# Nitrogen suppression of the maximum SiO pressure

A volatility diagram gives the pressure of a vapour species over the stable condensed phase as a function of the oxygen pressure. Where $\mathrm{Si_3N_4}$, $\mathrm{Si_2N_2O}$ and $\mathrm{SiO_2}$ succeed one another at fixed temperature and nitrogen pressure, the curve for SiO has two corners, one at each phase boundary. The maximum lies at the $\mathrm{Si_2N_2O/SiO_2}$ corner, and its height is proportional to $p_{\mathrm{N_2}}^{-1/3}$. Three phases are the fewest that give two corners. A model with these three is solved here in closed form and then compared with the result for an arbitrary set of stoichiometric phases.

## The three-phase model

The gas is an ideal mixture of $\mathrm{N_2}$, $\mathrm{O_2}$ and SiO at temperature $T$, and all pressures are partial pressures. The condensed phases are pure compounds of fixed composition, with Gibbs energies taken as independent of pressure. Gas and condensed phases are in equilibrium.

Each condensed phase $i$ is written per silicon atom, as $\mathrm{SiN}_{a_i}\mathrm{O}_{b_i}$, and $g_i$ is its Gibbs energy of formation per mole of silicon. The standard Gibbs energy of formation of gaseous SiO is $g_v$. The reference states are pure condensed silicon and the ideal gases at $p^\circ$ = 1 bar. The four energies in the table are assumed round values for $T$ = 1800 K, so every number derived from them belongs to the model and is no datum for the real compounds.

| Label | Substance | $a_i$ | $b_i$ | Assumed $g$ (kJ per mol Si) |
|---|---|---|---|---|
| A | $\mathrm{Si_3N_4}$ | 4/3 | 0 | −50 |
| B | $\mathrm{Si_2N_2O}$ | 1 | 1/2 | −210 |
| C | $\mathrm{SiO_2}$ | 0 | 2 | −590 |
| $v$ | SiO (gas) | 0 | 1 | −250 |

With $R$ the gas constant, define the dimensionless quantities

$$
x=\ln\frac{p_{\mathrm{O_2}}}{p^\circ},\qquad y=\ln\frac{p_{\mathrm{N_2}}}{p^\circ},\qquad z=\ln\frac{p_{\mathrm{SiO}}}{p^\circ},\qquad \gamma_i=\frac{g_i}{RT}.
$$

The chemical potentials of $\mathrm{O_2}$, $\mathrm{N_2}$ and SiO are then $RTx$, $RTy$ and $RT(\gamma_v+z)$. Forming phase $i$ from pure silicon and from the gas at given $x$ and $y$ changes the Gibbs energy, per mole of silicon and in units of $RT$, by

$$
s_i=\gamma_i-\frac{a_i}{2}\,y-\frac{b_i}{2}\,x. \tag{1}
$$

The stable phase is the one with the smallest $s_i$, and this smallest value $s$ is the chemical potential of silicon divided by $RT$. Free silicon has $s_{\mathrm{Si}}=0$. Since $s\le s_A=\gamma_A-2y/3$, free silicon is absent at every oxygen pressure when

$$
p_{\mathrm{N_2}}>p_d=p^\circ\exp\left(\tfrac32\gamma_A\right), \tag{2}
$$

where $p_d$ is the decomposition pressure of the nitride. Condition (2) is a premise of the three-phase model.

Equilibrium of $\mathrm{Si}+\tfrac12\mathrm{O_2}\rightleftharpoons\mathrm{SiO}$ requires $\gamma_v+z=s+x/2$. The term $x/2-\gamma_v$ is common to all phases, so the stable phase is also the one with the lowest SiO pressure:

$$
z=\min_i z_i,\qquad z_i=\gamma_i-\gamma_v-\frac{a_i}{2}\,y+\frac{1-b_i}{2}\,x. \tag{3}
$$

## Solution in closed form

The three lines of Eq. (3) are the mass-action laws of three vaporisation reactions:

$$
\begin{aligned}
z_A&=\gamma_A-\gamma_v-\tfrac23y+\tfrac12x, &\qquad \mathrm{Si_3N_4}+\tfrac32\mathrm{O_2}&\rightleftharpoons 3\,\mathrm{SiO}+2\,\mathrm{N_2},\\
z_B&=\gamma_B-\gamma_v-\tfrac12y+\tfrac14x, &\qquad \mathrm{Si_2N_2O}+\tfrac12\mathrm{O_2}&\rightleftharpoons 2\,\mathrm{SiO}+\mathrm{N_2},\\
z_C&=\gamma_C-\gamma_v-\tfrac12x, &\qquad \mathrm{SiO_2}&\rightleftharpoons \mathrm{SiO}+\tfrac12\mathrm{O_2}.
\end{aligned} \tag{4}
$$

Their differences are $z_A-z_B=(x-x_{AB})/4$ and $z_B-z_C=3(x-x_{BC})/4$, with

$$
x_{AB}=4(\gamma_B-\gamma_A)+\tfrac23y,\qquad x_{BC}=\tfrac43(\gamma_C-\gamma_B)+\tfrac23y. \tag{5}
$$

The oxynitride is therefore stable for $x_{AB}<x<x_{BC}$. The width of this interval is independent of the nitrogen pressure:

$$
x_{BC}-x_{AB}=\frac{16}{3}\,\frac{\Delta}{RT},\qquad \Delta=\tfrac34g_A+\tfrac14g_C-g_B. \tag{6}
$$

Here $-\Delta$ is the Gibbs energy of the reaction $\tfrac14\mathrm{Si_3N_4}+\tfrac14\mathrm{SiO_2}\to\tfrac12\mathrm{Si_2N_2O}$. The phases appear in the order A, B, C with rising oxygen pressure if $\Delta>0$, that is, if the oxynitride is stable against separation into nitride and silica. This is the second premise on the parameters.

Along that sequence the slope $\partial z/\partial x$ takes the values $+\tfrac12$, $+\tfrac14$ and $-\tfrac12$. At the $\mathrm{Si_3N_4/Si_2N_2O}$ boundary the slope is halved but stays positive, because the oxynitride still consumes oxygen when it forms SiO. The sign changes at the $\mathrm{Si_2N_2O/SiO_2}$ boundary, which is thus the maximum. Inserting $x_{BC}$ in $z_C$ gives

$$
z_{\max}=\tfrac23\gamma_B+\tfrac13\gamma_C-\gamma_v-\tfrac13y,
$$

or

$$
p_{\max}=p^\circ\exp\left(-\frac{\Delta_rG^\circ}{3RT}\right)\left(\frac{p_{\mathrm{N_2}}}{p^\circ}\right)^{-1/3},\qquad \Delta_rG^\circ=3g_v-2g_B-g_C. \tag{7}
$$

As $y$ varies, this maximum traces a ridge on the surface $z(x,y)$. Equation (7) is the mass-action law of the reaction

$$
\mathrm{Si_2N_2O}+\mathrm{SiO_2}\rightleftharpoons 3\,\mathrm{SiO}+\mathrm{N_2},
$$

whose standard Gibbs energy is $\Delta_rG^\circ$. No $\mathrm{O_2}$ takes part, and one nitrogen molecule is released for every three of SiO. The product $p_{\mathrm{SiO}}^3\,p_{\mathrm{N_2}}$ is constant along the ridge, so an eightfold rise in nitrogen pressure halves the maximum.

At the lower corner, inserting $x_{AB}$ in $z_A$ gives the SiO pressure $p_{AB}$:

$$
\ln\frac{p_{AB}}{p^\circ}=2\gamma_B-\gamma_A-\gamma_v-\tfrac13y,\qquad \frac{p_{\max}}{p_{AB}}=\exp\left(\frac{4\Delta}{3RT}\right). \tag{8}
$$

The corresponding reaction is $3\,\mathrm{Si_2N_2O}\rightleftharpoons\mathrm{Si_3N_4}+3\,\mathrm{SiO}+\mathrm{N_2}$. The condition $\Delta>0$ that opens the oxynitride field also makes $p_{\max}$ larger than $p_{AB}$.

Both corners carry the exponent $-1/3$, so the exponent does not identify the maximum. Each of the three lines (4), and hence their minimum, obeys

$$
z\left(x+\tfrac23\eta,\;y+\eta\right)=z(x,y)-\tfrac13\eta \tag{9}
$$

for any shift $\eta$. Raising the nitrogen pressure translates the whole curve toward higher oxygen pressure and lower SiO pressure without changing its shape. The silica line contains no $y$ and is carried into itself. Nitrogen thus lowers the maximum by extending the oxynitride field to higher oxygen pressure, which moves the corner down the fixed silica line.

## A powder bed under nitrogen

Consider a bed of the model nitride at 1800 K under $p_{\mathrm{N_2}}$ = 20 bar. The assumed energies give $\Delta$ = 25 kJ/mol, $\Delta_rG^\circ$ = 260 kJ/mol and $p_d$ = 0.00666 bar, with $RT$ = 15.0 kJ/mol. Both premises hold at this nitrogen pressure and at the two others listed below. Equations (5), (7) and (8) give the following corners, with all pressures in bar.

| $p_{\mathrm{N_2}}$ | $p_{\mathrm{O_2}}$ at A/B | $p_{AB}$ | $p_{\mathrm{O_2}}$ at B/C | $p_{\max}$ |
|---|---|---|---|---|
| 1 | 2.68 × 10⁻¹⁹ | 3.29 × 10⁻⁴ | 1.98 × 10⁻¹⁵ | 0.00306 |
| 20 | 1.97 × 10⁻¹⁸ | 1.21 × 10⁻⁴ | 1.46 × 10⁻¹⁴ | 0.00113 |
| 100 | 5.77 × 10⁻¹⁸ | 7.10 × 10⁻⁵ | 4.27 × 10⁻¹⁴ | 6.58 × 10⁻⁴ |

In each row the oxynitride field spans 3.87 decades of oxygen pressure, and the maximum exceeds the lower corner by a factor of 9.27. Going from 1 bar to 20 bar of nitrogen divides both SiO pressures by 2.71. This last factor is independent of the assumed energies, provided that they satisfy the two premises.

Compared with the volatility curve at 1 bar of nitrogen, those at 20 and 100 bar have the same shape but lie at higher oxygen pressure and lower SiO pressure, as the plot of Eq. (3) for the model at 1800 K shows. On the logarithmic axes each curve rises with slope $\tfrac12$ over the nitride and $\tfrac14$ over the oxynitride, then falls with slope $-\tfrac12$ over silica; the vertical lines mark the two corners at 20 bar. The falling branches coincide, so added nitrogen moves the maximum down the one silica line.

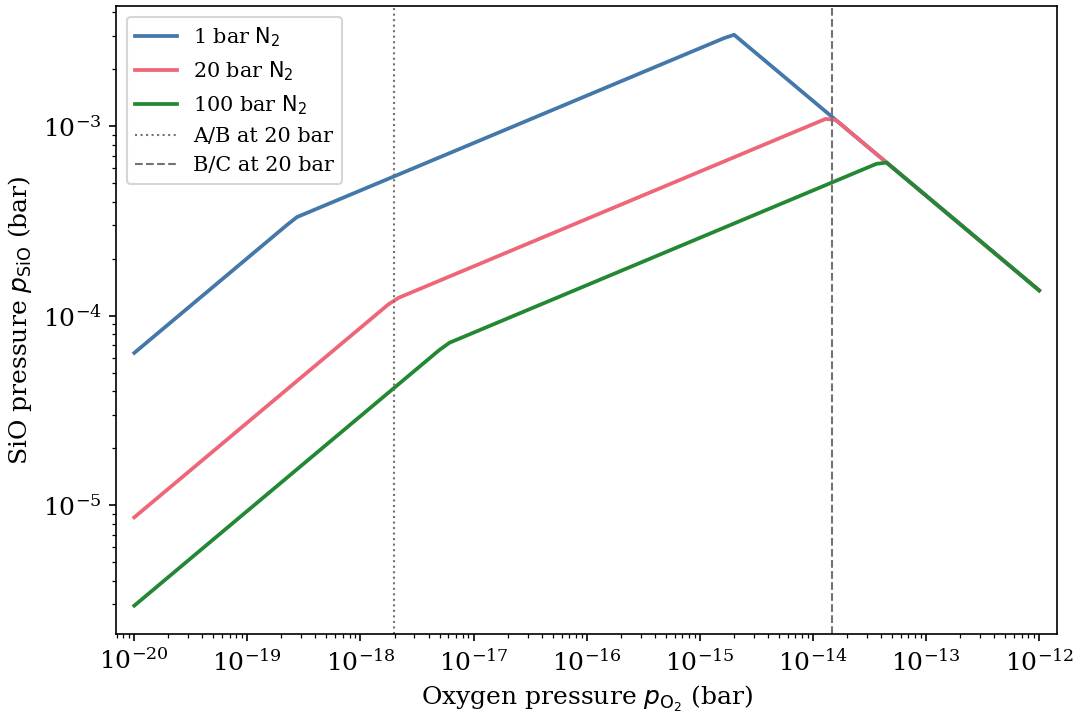

If no oxygen pressure is imposed, the overall O/Si ratio $\bar b$ of the bed selects the phases, and they fix $x$. For $0<\bar b<\tfrac12$ the bed consists of A and B, with a fraction $2\bar b$ of its silicon in B, and its SiO pressure is $p_{AB}$. For $\tfrac12<\bar b<2$ it consists of B and C and lies on the ridge. Thus $p_{\max}$ bounds the equilibrium SiO pressure for any oxygen content, while a bed that still contains both nitride and oxynitride stays below the bound by the factor in Eq. (8).

Take an assumed initial ratio $\bar b_0$ = 0.05, and let pure nitrogen flow through the bed and leave in equilibrium with it. The gas removes at least one oxygen atom per silicon atom, and the bed holds fewer, so $\bar b$ falls. The bed remains at the lower corner until B is used up. Each mole of outgoing $\mathrm{N_2}$ carries $(p_{AB}+2p_{\mathrm{O_2}})/p_{\mathrm{N_2}}$ moles of oxygen atoms. The amount of nitrogen that has left when the oxygen is exhausted is therefore, per mole of initial silicon,

$$
\nu=\frac{\bar b_0\,p_{\mathrm{N_2}}}{p_{AB}+2p_{\mathrm{O_2}}}. \tag{10}
$$

At 20 bar the ratio $2p_{\mathrm{O_2}}/p_{AB}$ is 3.3 × 10⁻¹⁴. Dropping the $\mathrm{O_2}$ term gives $\nu\propto p_{\mathrm{N_2}}^{4/3}$, where one power comes from dilution and one third of a power from the suppression of SiO. In the model, $\nu$ rises from 152 at 1 bar to 8240 at 20 bar.

## The general statement

Equations (1) and (3) hold for any finite set of pure phases $\mathrm{SiN}_{a_i}\mathrm{O}_{b_i}$ in equilibrium with the ideal gas. Suppose that the set has members with $b<1$ and with $b>1$, and none with $b=1$. As the minimum of linear functions, $z$ is concave in $x$. Its slope $(1-b_i)/2$ decreases at each boundary, so the stable phases follow in order of increasing oxygen content. **The maximum lies at the boundary where the O/Si ratio of the condensed phase passes 1, the ratio in SiO itself.**

Let $i$ and $j$ be the phases at that boundary, with $b_i<1<b_j$, and define

$$
w_i=\frac{b_j-1}{b_j-b_i},\qquad w_j=\frac{1-b_i}{b_j-b_i}.
$$

These positive weights sum to 1 and satisfy $w_ib_i+w_jb_j=1$. They describe the mixture of the two phases that has one oxygen atom per silicon atom. At the boundary $z=z_i=z_j=w_iz_i+w_jz_j$, and $x$ cancels from the weighted sum:

$$
z_{\max}=w_i\gamma_i+w_j\gamma_j-\gamma_v-\frac{\bar a}{2}\,y,\qquad \bar a=w_ia_i+w_ja_j. \tag{11}
$$

As long as the same pair forms the ridge, $p_{\max}\propto p_{\mathrm{N_2}}^{-\bar a/2}$. The number $\bar a/2$ counts the $\mathrm{N_2}$ molecules released per SiO molecule when the mixture vaporises.

Any phase whose composition is a combination of $\mathrm{Si_3N_4}$ and $\mathrm{SiO_2}$ satisfies $3a_i+2b_i=4$, the charge balance for formal charges $+4$, $-3$ and $-2$ on Si, N and O. This relation is linear, so it also holds for a mixture of two such phases. With one oxygen atom per silicon atom it gives $\bar a=2/3$, and therefore

$$
\left(\frac{\partial\ln p_{\max}}{\partial\ln p_{\mathrm{N_2}}}\right)_T=-\frac13 . \tag{12}
$$

The three-phase model is the case $w_B=2/3$, $w_C=1/3$, for which Eq. (11) reduces to Eq. (7). Its exponent follows from charge balance and would survive the addition of further phases that obey the same balance. The position of its maximum follows from $b_B=\tfrac12<1$. If B were replaced by a stable oxynitride with $1<b<2$, the maximum would move to the boundary between that phase and the nitride.

## Competing pairs and the end of the ridge

For any other pair $k,l$ with $b_k<1<b_l$, Eq. (3) implies $z\le w_kz_k+w_lz_l$ at every $x$. The expression (11) evaluated for such a pair is thus an upper bound on $z_{\max}$, and the true maximum is the smallest of the values over all pairs. Adding free silicon ($a=b=\gamma=0$) to the model gives three pairs:

| Pair | Weights | $\bar a$ | Exponent | SiO pressure at 20 bar $\mathrm{N_2}$ (bar) |
|---|---|---|---|---|
| $\mathrm{Si_2N_2O/SiO_2}$ | 2/3, 1/3 | 2/3 | $-1/3$ | 0.00113 |
| $\mathrm{Si_3N_4/SiO_2}$ | 1/2, 1/2 | 2/3 | $-1/3$ | 0.00343 |
| $\mathrm{Si/SiO_2}$ | 1/2, 1/2 | 0 | 0 | 0.0494 |

The second value exceeds the first by $\exp(2\Delta/3RT)$ = 3.05 at every nitrogen pressure. For $p_{\mathrm{N_2}}>p_d$ it is the maximum that would be reached if the oxynitride were prevented from forming.

The third value, $p_S=p^\circ\exp(\gamma_C/2-\gamma_v)$, does not depend on nitrogen. It equals the first at the nitrogen pressure

$$
p_t=p^\circ\exp\left(2\gamma_B-\tfrac12\gamma_C\right)=p_d\exp\left(-\frac{2\Delta}{RT}\right), \tag{13}
$$

where silicon, oxynitride and silica coexist. For $\Delta>0$ the maximum over all four phases is consequently

$$
p_{\max}=
\begin{cases}
p_S, & p_{\mathrm{N_2}}\le p_t,\\
p_S\,\left(p_t/p_{\mathrm{N_2}}\right)^{1/3}, & p_{\mathrm{N_2}}\ge p_t .
\end{cases} \tag{14}
$$

Between $p_t$ and $p_d$ free silicon takes the place of the nitride at low oxygen pressure, but the ridge remains at the $\mathrm{Si_2N_2O/SiO_2}$ boundary and keeps its exponent. Below $p_t$ the maximum lies at the $\mathrm{Si/SiO_2}$ boundary and nitrogen has no effect on it. In the model $p_t$ = 2.36 × 10⁻⁴ bar, so 20 bar of nitrogen holds the maximum SiO pressure a factor of 43.9 below its nitrogen-free value.